# How much acceptor charge keeps a trench transistor's p-base from punching through?

A GaN trench MOSFET blocks voltage across the junction between its p-base and its n-type drift region. The base has thickness $t$ and uniform acceptor density $N_A$. The field at the drift junction is $E_m$. This guide derives two statements.

**Charge floor.** A neutral part can survive in the base only if

$$N_A t>\frac{\varepsilon E_m}{q}.$$

**Full criterion.** If the source junction drops a potential $V_s>0$ inside the base, then in the depletion model a neutral part survives if and only if

$$N_A t>\frac{\varepsilon E_m}{q}+\sqrt{\frac{2\varepsilon N_A V_s}{q}}.$$

At a given $E_m$, neither statement contains the thickness of the drift layer. Cover the text below each **Predict** prompt, answer it, then read on.

## The model and its signs

Take a vertical line through source, base and drift region, away from the gate trench, so that all quantities depend on one coordinate $x$. The drift junction is at $x=0$ and the source junction at $x=t$. Thus $x$ points from the drift region towards the source.

- $q$ is the positive elementary charge, and $\varepsilon$ is the static permittivity along $x$.
- $E=-d\psi/dx$ is the field component along $+x$, where $\psi$ is the potential measured from the neutral base.
- The drain is positive, so the field just inside the base at the drift junction is $E(0)=+E_m$, with $E_m>0$.
- The crystal's $c$ axis lies along $x$. Composition and strain are uniform in the base, so its polarisation is uniform and adds no volume charge.
- Each Mg atom supplies one acceptor. Electron charge in the base is left out.
- A *neutral part* is a layer of nonzero width with zero net charge, zero field and $\psi=0$.

The example uses $E_m=$ 2.5 × 10⁶ V/cm and a Mg density of 10¹⁸ cm$^{-3}$. The relative static permittivity of GaN along $c$ is 10.4 (compiled value, Ioffe Institute). The source-side drop is an assumed $V_s=$ 3.2 V, so every result below that contains $V_s$ belongs to the model.

## Route 1: count the charge with Gauss's law

### Step 1. Close a box in the neutral part

Suppose that a neutral part exists, and let its edge nearest the drift region be $x=a$. Draw a box of unit area from $x=0$ to $x=a$.

> **Predict:** The field is $E_m$ on one face and zero on the other. What net charge must the box contain, including its sign?

Gauss's law in one dimension is $\varepsilon\,dE/dx=\rho$. Integrating over the box gives

$$\int_0^a\rho\,dx=\varepsilon\,[E(a)-E(0)]=-\varepsilon E_m.$$

The charge is negative: field lines that enter from the drift region end on ionised acceptors.

### Step 2. Bound the charge that the base can offer

Let $p$ be the hole density and $N_A^-$ the density of ionised acceptors. Then

$$\rho=q\,(p-N_A^-),\qquad p\ge0,\qquad N_A^-\le N_A .$$

> **Predict:** What is the most negative value that $\rho$ can take? Does a gradual tail of holes at the edge of the depleted layer help or hurt?

The lowest value is $\rho=-qN_A$, reached with every acceptor ionised and no holes. A tail of holes makes $\rho$ less negative, so a thicker layer is needed to end the same field. Hence

$$\varepsilon E_m=-\int_0^a\rho\,dx\le qN_A a .$$

The neutral part has nonzero width and lies inside the base, so $a<t$. Therefore

$$\boxed{N_A t>\frac{\varepsilon E_m}{q}}$$

This is the charge floor. Its derivation used no particular hole profile and no value of $V_s$.

### Step 3. Put in the example

> **Predict:** If the doping doubles at the same $E_m$, what happens to the floor on $N_A t$, and what happens to the corresponding thickness?

The floor on $N_A t$ stays the same and the thickness halves, because the right-hand side contains no $N_A$. For the example,

$$\frac{\varepsilon E_m}{q}=\ $$ 1.44 × 10¹³ cm$^{-2}$.

Dividing by the Mg density gives the length

$$x_0=\frac{\varepsilon E_m}{qN_A}=\ $$ 144 nm.

A base no thicker than $x_0$ cannot keep a neutral part at this field.

### Step 4. Include the source junction

The source junction also depletes the base. Now adopt the depletion model: each layer of the base is either neutral or fully depleted, with $\rho=-qN_A$ and $\psi>0$ in the depleted layers. The bound of Step 2 becomes an equality, so $a=x_0$.

Let $b$ be the edge of the neutral part nearest the source, and let $w_s=t-b$ be the depleted width there. At distance $y$ from $b$ towards the source, the field magnitude is $qN_A y/\varepsilon$.

> **Predict:** Which integral of this field must equal $V_s$, and what width follows?

The potential rises from zero at $b$ to $V_s$ at the source junction:

$$V_s=\int_0^{w_s}\frac{qN_A}{\varepsilon}\,y\,dy=\frac{qN_A w_s^2}{2\varepsilon},
\qquad
w_s=\sqrt{\frac{2\varepsilon V_s}{qN_A}} .$$

The neutral part has width $b-a=t-x_0-w_s$, which must be positive. Multiplying $t>x_0+w_s$ by $N_A$ gives the full criterion.

The converse also holds. If $t>x_0+w_s$, deplete a layer $x_0$ at the drift junction and a layer $w_s$ at the source junction, and leave the rest neutral. Field and potential are then continuous at both inner edges, and the required $E_m$ and $V_s$ are met. This is a solution with a neutral part.

For the example, $w_s=$ 60.6 nm. The critical thickness is $t_c=x_0+w_s=$ 204 nm, and the critical charge density per area is $N_A t_c=$ 2.04 × 10¹³ cm$^{-2}$.

## Route 2: try to deplete the whole base

Route 2 starts from the opposite picture. It assumes a base without any neutral part, solves for its potential, and asks whether that potential is allowed. It uses the depletion model and none of the lengths found in Route 1.

### Step 1. State what the true potential must satisfy

Define $K=qN_A/\varepsilon$. Poisson's equation and the depletion model require

$$\psi''=K\ \text{and}\ \psi>0\ \text{in depleted layers},\qquad
\psi''=0\ \text{and}\ \psi=0\ \text{in neutral layers}.$$

Both $\psi$ and $\psi'$ are continuous. The end conditions are

$$\psi'(0)=-E_m,\qquad \psi(t)=V_s .$$

Isolated points with $\psi=0$ have no width and do not count as neutral layers. A negative $\psi$ is not allowed.

### Step 2. Solve for the fully depleted trial

Let $u(x)$ be the potential that would result if every acceptor in the base were uncovered.

> **Predict:** The second derivative is the constant $K$. What shape is $u$, and which two conditions fix it?

It is an upward-opening parabola, fixed by its slope at the drift junction and its value at the source junction:

$$u(x)=V_s+E_m(t-x)-\frac K2\,(t^2-x^2).$$

Differentiation gives $u'=-E_m+Kx$ and $u''=K$, and setting $x=t$ gives $u(t)=V_s$. Now set $x_0=E_m/K$ and complete the square:

$$u(x)=V_s+\frac K2\left[(x-x_0)^2-(t-x_0)^2\right].$$

### Step 3. Find the lowest point

> **Predict:** Where is the minimum of $u$ if the base is thinner than $x_0$? Where is it if the base is thicker?

If $t\le x_0$, the parabola falls all the way to the source junction, and its lowest value is $V_s>0$. If $t>x_0$, its lowest point lies inside the base:

$$u_{\min}=V_s-\frac K2\,(t-x_0)^2 .$$

So $u$ becomes negative somewhere if and only if

$$t>x_0\quad\text{and}\quad t-x_0>\sqrt{\frac{2V_s}{K}} .$$

### Step 4. A negative trial forces a neutral part

> **Predict:** Suppose $u_{\min}<0$. Can the base still be fully depleted?

It cannot. A fully depleted base would have $\psi=u$, and $\psi$ may not be negative. A solution with a neutral part does exist. With $w=\sqrt{2V_s/K}$, it is

$$\psi=\begin{cases}
\tfrac K2(x_0-x)^2, & 0\le x\le x_0,\\
0, & x_0\le x\le t-w,\\
\tfrac K2(x-t+w)^2, & t-w\le x\le t .
\end{cases}$$

Its slope at $x=0$ is $-Kx_0=-E_m$, and its value at $x=t$ is $Kw^2/2=V_s$.

### Step 5. A neutral part forces a negative trial

The reverse implication needs a comparison. Suppose that the true potential $\psi$ has a neutral part, and define $d=\psi-u$.

> **Predict:** What is $d''$ in a depleted layer, and what is it in a neutral layer?

It is $0$ in a depleted layer and $-K$ in a neutral one. The two potentials have the same slope at $x=0$, so $d'(0)=0$. Let $\ell(x)$ be the total width of neutral material between $0$ and $x$. Then

$$d'(x)=-K\,\ell(x).$$

The two potentials agree at the source junction, so $d(t)=0$ and

$$d(x)=K\int_x^t\ell(s)\,ds .$$

Take $x$ inside the neutral part. From there to the source junction $\ell$ is positive, so $d(x)>0$. Since $\psi(x)=0$ at this point, $u(x)=-d(x)<0$. The trial is therefore negative there.

Steps 4 and 5 together show that a neutral part exists if and only if $u$ becomes negative. By Step 3, this means

$$t>x_0+\sqrt{\frac{2V_s}{K}} .$$

Multiplying by $N_A$ and restoring $K=qN_A/\varepsilon$ gives

$$\boxed{N_A t>\frac{\varepsilon E_m}{q}+\sqrt{\frac{2\varepsilon N_A V_s}{q}}}$$

The square root is positive, so the charge floor follows at once.

## Test your reading on three bases

All three bases have the Mg density, peak field and assumed $V_s$ of the example.

> **Predict:** Their thicknesses are 120 nm, 180 nm and 300 nm. Which ones pass the charge floor, and which ones keep a neutral part?

| $t$ (nm) | $N_A t$ (cm$^{-2}$) | lowest $u$ (V) | passes the floor | keeps a neutral part |
|---|---|---|---|---|
| 120 | 1.20 × 10¹³ | 3.2 | no | no |
| 180 | 1.80 × 10¹³ | 2.05 | yes | no |
| 300 | 3.00 × 10¹³ | −18.1 | yes | yes |

The middle base shows that the floor is necessary but not sufficient. It has enough acceptors to end the field from the drift region, but too few to end the source junction's field as well and leave a neutral layer.

The trial potential also shows what the middle base retains. An electron has potential energy $-q\psi$, so a minimum of $\psi$ is a barrier for electrons coming from the source. In a fully depleted base with $t>x_0$, the barrier measured from the source edge is

$$q\,(V_s-u_{\min})=\frac{qK}{2}\,(t-x_0)^2 .$$

For the middle base this is 1.15 eV. As $t$ falls to $x_0$, the barrier goes to zero. The floor thus marks the loss of the barrier inside the base, and the full criterion marks the earlier loss of the neutral part.

In the thickest base the negative trial value is not a real potential: it signals that full depletion is impossible. The actual base keeps a neutral layer 95.7 nm wide.

## Where the drift layer enters

Let the drift layer have thickness $d_n$ and donor density $N_D$. Take it as fully depleted, with no sheet charge at the base junction and no voltage drop in the contact layer below it. At distance $z$ from the junction into the drift layer, the field magnitude is $E_m-qN_Dz/\varepsilon$. The voltage across the layer is

$$V_d=\int_0^{d_n}\left(E_m-\frac{qN_D z}{\varepsilon}\right)dz
=E_m d_n-\frac{qN_D d_n^2}{2\varepsilon}.$$

> **Predict:** Hold $E_m$ fixed and double $d_n$. Which changes, the voltage or the charge needed in the base?

With an assumed $N_D=$ 10¹⁶ cm$^{-3}$, layers of 5000 nm and 10000 nm carry 1030 V and 1630 V. The base needs the same charge in both cases, because it responds to the field at its edge.

> **Predict:** Now hold the voltage fixed instead. Does the thickness still drop out?

It does not, because $E_m$ now depends on it:

$$E_m=\frac{V_d}{d_n}+\frac{qN_D d_n}{2\varepsilon}.$$

At $V_d=$ 1000 V, the same two layers give peak fields of 2.43 × 10⁶ V/cm and 1.87 × 10⁶ V/cm. The charge floors are 1.40 × 10¹³ cm$^{-2}$ and 1.07 × 10¹³ cm$^{-2}$. Independence of the drift thickness is therefore a statement at fixed peak field.

## One exercise

Return to the peak field of the example and double the Mg density, keeping $V_s$. Find the new critical thickness and the new critical value of $N_A t$.

**Solution.** The first term of the full criterion is unchanged, and the second grows by $\sqrt2$. The critical charge density per area rises from 2.04 × 10¹³ cm$^{-2}$ to 2.29 × 10¹³ cm$^{-2}$. Dividing by the doubled density gives a thickness of 115 nm, down from 204 nm. Heavier doping permits a thinner base but asks for more acceptors per area.

The charge needed to keep a neutral part climbs away from the level charge floor as the doping rises. Both limits on $N_A t$ are plotted against $N_A$ at fixed $E_m=$ 2.5 × 10⁶ V/cm and the assumed $V_s=$ 3.2 V. Of the three bases tested earlier, shown as points, the thinnest lies below the floor, the middle one between the two curves and the thickest above both.

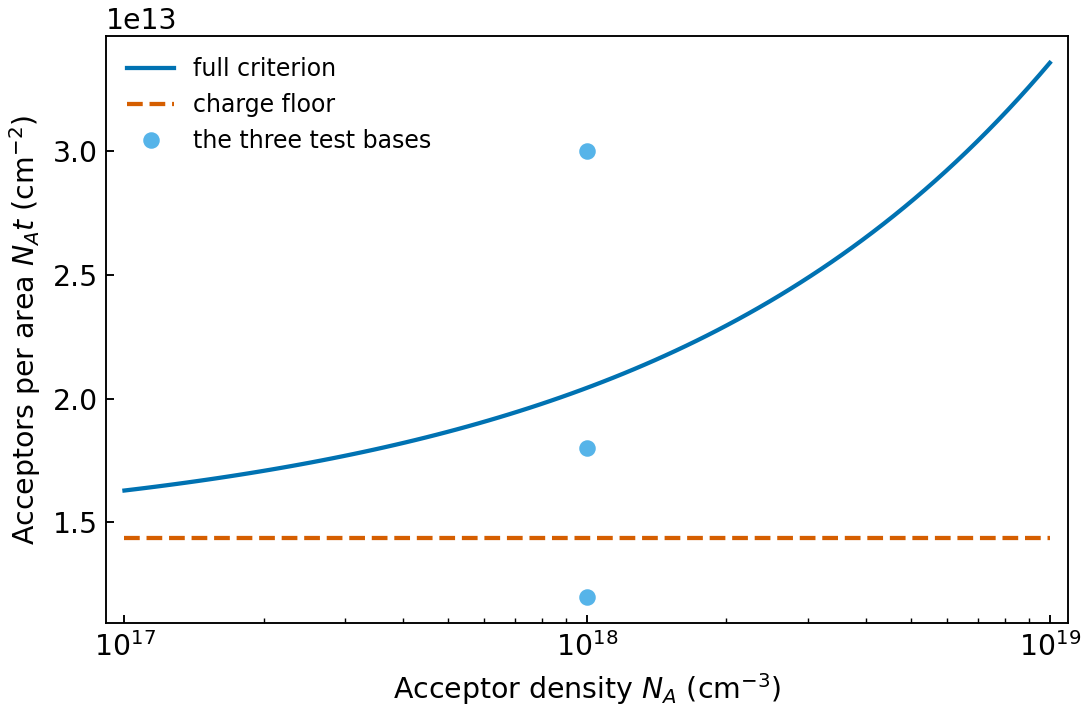

## What each route assumes

**Both routes** assume one-dimensional electrostatics, a constant permittivity, uniform polarisation and uniform acceptor density in the base, and no electron charge there. Both take the peak field $E_m$ as given.

**Route 1, up to the charge floor,** adds the bounds $p\ge0$ and $N_A^-\le N_A$. It allows any hole profile and any degree of acceptor ionisation outside the neutral part, and it needs no source potential. To reach the full criterion, it adds the depletion model and a known $V_s>0$.

**Route 2** assumes the depletion model and a known $V_s>0$ from the start. It rests on the rule that $\psi$ cannot be negative and on a comparison of two potentials. In return, the same parabola gives the electron barrier that remains after the neutral part has gone.